Question: How often does a SECDED decoder make a triple error worse?

A memory word of 64 bits is protected by the full-length (64,57) extended Hamming code. The decoder flips a bit whenever the syndrome equals that bit's column of the parity-check matrix. Which fraction of all triple errors ends in a wrong flip, and how does it depend on the number A₄ of codewords of weight 4? I can count sets of four columns, but I would like a check that doesn't rest on the same count.

Answer

For a binary linear code of length n and minimum distance 4, the fraction is

f = 4 A₄ / C(n,3),

where C(n,3) is the number of ways to choose 3 positions out of n. For the full-length extended Hamming code f = 1: every triple error leads to a wrong flip. The first derivation below counts columns. The second uses characters and the dual code.

Conventions

All additions of bits and of bit vectors are modulo 2. The parity-check matrix H has r rows and n columns h₁, …, hₙ, and a word v is a codeword when Hv = 0. If the stored codeword is read with error pattern e, the syndrome is s = He, the sum of the columns at the flipped positions.

The decoder follows three rules:
• s = 0: accept the word.
• s = h_q for some q: flip bit q.
• any other s: report an uncorrectable error.

Distance 4 means that no codeword has weight 1, 2 or 3. Hence the columns are nonzero, they are all different, and no three of them sum to zero. A triple error therefore never has s = 0. It is either reported or answered with a flip. One flip cannot undo three errors, so every flip made after a triple error is a miscorrection. Let M be the number of triple errors that are miscorrected. Then f = M / C(n,3).

Derivation 1: counting columns

Step 1. Let the errors sit at the different positions i, j, p, and let the decoder flip bit q. Then

h_i + h_j + h_p = h_q.

The position q is not one of the three. If q were i, the equation would reduce to h_j = h_p, which contradicts the columns being different. The same argument excludes j and p. So i, j, p, q are four different positions whose columns sum to zero, and they are the support of a codeword of weight 4.

Step 2. Conversely, take a codeword of weight 4 and leave out one of its four positions. The columns at the other three sum to the column left out, so these three positions form a miscorrected triple. Each codeword of weight 4 yields 4 such triples.

Step 3. No triple is obtained from two codewords. If i, j, p were completed by q and also by q′, then h_q = h_q′, and therefore q = q′.

The three steps give M = 4 A₄, and so f = 4 A₄ / C(n,3).

Now take the full-length extended Hamming code. Its columns are all vectors (1, x), where x runs through all vectors of m bits. Thus n = 2^m and r = m + 1. For n = 64 this gives r = 7.

The columns are nonzero and different, which excludes weights 1 and 2. The leading 1 makes the sum of any odd number of columns nonzero, which excludes weight 3. The distance is therefore at least 4, and the following count shows that weight 4 occurs.

Choose three different vectors x, y, z in order, which can be done in n(n−1)(n−2) ways. The fourth vector must be t = x + y + z. It is available, because every m-bit vector belongs to a column, and it differs from x, y and z by the argument of step 1. Each set of four vectors arises in 4! = 24 orders, so

A₄ = n(n−1)(n−2)/24.

With C(n,3) = n(n−1)(n−2)/6 this gives 4 A₄ = C(n,3) and f = 1. For n = 64 there are A₄ = 10416 codewords of weight 4 and 41664 triple errors, four for each such codeword.

Derivation 2: characters and the dual code

This route never asks which four positions belong together. It turns the condition "the syndrome equals a column" into a sum over the dual code.

Step 1. For any vector s of r bits,

2^(−r) Σ_u (−1)^(u·s) = 1 if s = 0, and 0 otherwise,

where u runs through all 2^r vectors of r bits. For s ≠ 0 half of the terms are +1 and half are −1.

Step 2. Each u defines a word uᵀH of the dual code. Let w be its weight. For a word v of length n, u·(Hv) = (uᵀH)·v. Sum (−1)^(u·(Hv)) over all v of weight j and call the result K_j(w). A position where uᵀH has a 1 contributes a factor 1 − z, and any other position a factor 1 + z, with z marking the weight of v. Hence K_j(w) is the coefficient of z^j in

G(z) = (1 − z)^w (1 + z)^(n−w).

In particular K₁(w) = n − 2w. Applying step 1 to s = Hv and summing over all v of weight j gives the number of codewords of weight j:

A_j = 2^(−r) Σ_u K_j(w).

Step 3. M is the number of pairs (e, q) in which e has weight 3 and He + h_q = 0. Since the columns are different, each e occurs in at most one pair. The sums over e and over q factorise:

M = 2^(−r) Σ_u K₃(w) K₁(w).

Step 4. The product K₃K₁ follows from G. Differentiation gives

(1 − z²) G′(z) = (n − 2w − n z) G(z).

Comparing the coefficients of z³ on both sides,

4K₄ − 2K₂ = (n − 2w)K₃ − nK₂,

and therefore

K₁K₃ = 4K₄ + (n − 2)K₂.

Step 5. Insert this into the sum for M and use the formula for A_j:

M = 4 A₄ + (n − 2) A₂.

Distance 4 means A₂ = 0. Again M = 4 A₄ and f = 4 A₄ / C(n,3).

For the full-length code the sum in step 3 can be evaluated without knowing A₄. Write u = (a, b), with a single bit a and m bits b. The dual word has the bit a + b·x at the position belonging to x. The weights are:
• b = 0, a = 0: one word of weight 0.
• b = 0, a = 1: one word of weight n.
• b ≠ 0: 2(n−1) words of weight n/2, because b·x is 0 for half of all x and 1 for the other half.

The words of weight n/2 drop out, since K₁(n/2) = 0. For the other two, K₁(0) = n and K₃(0) = C(n,3), while K₁(n) = −n and K₃(n) = −C(n,3). Both products equal n C(n,3). With 2^r = 2n,

M = [n C(n,3) + n C(n,3)] / (2n) = C(n,3),

so f = 1.

The same weights give A₄ by itself. The coefficient of z⁴ in (1 − z²)^(n/2) is C(n/2,2), hence

A₄ = [2 C(n,4) + 2(n−1) C(n/2,2)] / (2n).

For n = 64 this is 10416, in agreement with the count in derivation 1.

What changes when one column is removed

Fix one data bit at zero and drop its column, and let the decoder correct the remaining n − 1 columns by the same rules. A triple error is now reported exactly when its syndrome equals the missing column. Such triples come from the codewords of weight 4 that contained the dropped position. There are (n−1)(n−2)/6 of them: choose two further positions in order, which fixes the last one, and divide by the 3! orders of the three. Out of C(n−1,3) triples this is a share 1/(n−3), so

f = (n − 4)/(n − 3).

Here n is still the full length. For n = 64 the shortened code miscorrects a fraction 0.9836 of its triple errors.

How much does removing one column help at other word lengths? The plot shows f against the full length n with one column removed; the points mark lengths n = 2^m, and the curve between them only guides the eye. The fraction rises from 0.8 at n = 8 towards the value 1 of the full-length code, so the removal helps less the longer the word is.

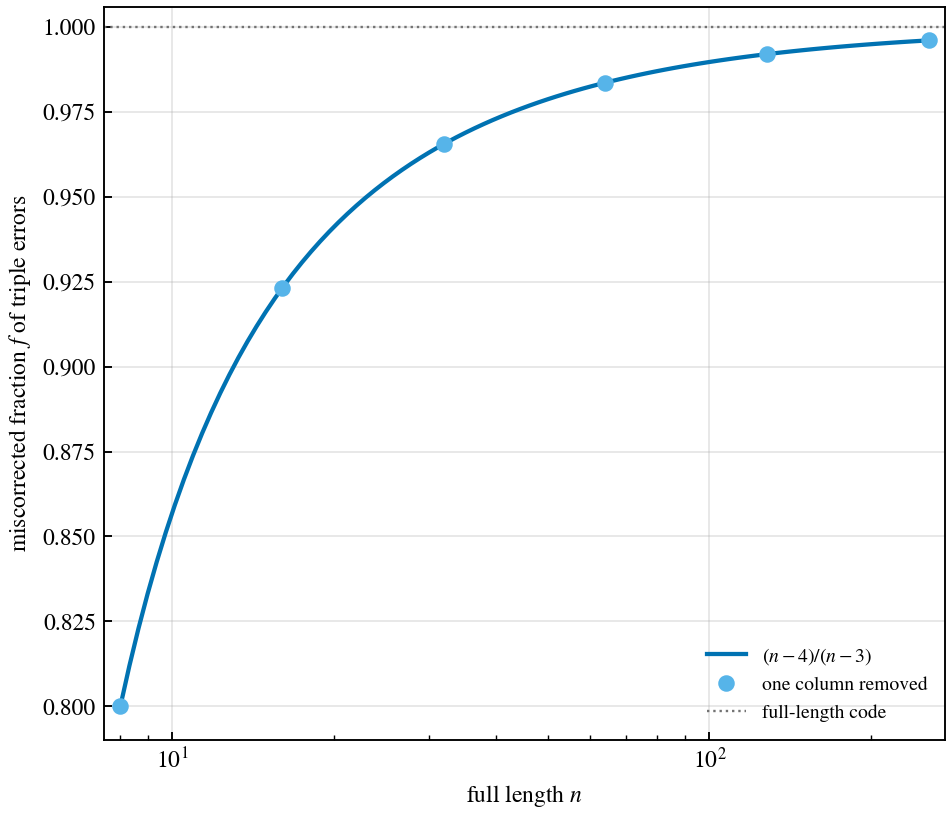

What each route assumes

Both routes assume a binary linear code with distance 4, exactly three flipped bits in the word, and a decoder that works without fault and flips a bit for every syndrome equal to a column. The fraction f counts patterns. It is the probability of miscorrection, given a triple error, if all triples are equally likely. For the full-length code no such assumption is needed: every triple is miscorrected, so the probability is 1 for any distribution over the triples.

Derivation 1 uses the fact that the columns are different, first to place q outside the triple and then to rule out double counting. For f = 1 it also needs the set of columns to contain the sum of any three different members.

Derivation 2 uses the orthogonality of the characters and the generating function G. Different columns enter through A₂ = 0 and through the single q for each e. For f = 1 it needs the weights of the dual code in place of the closure of the columns under sums of three.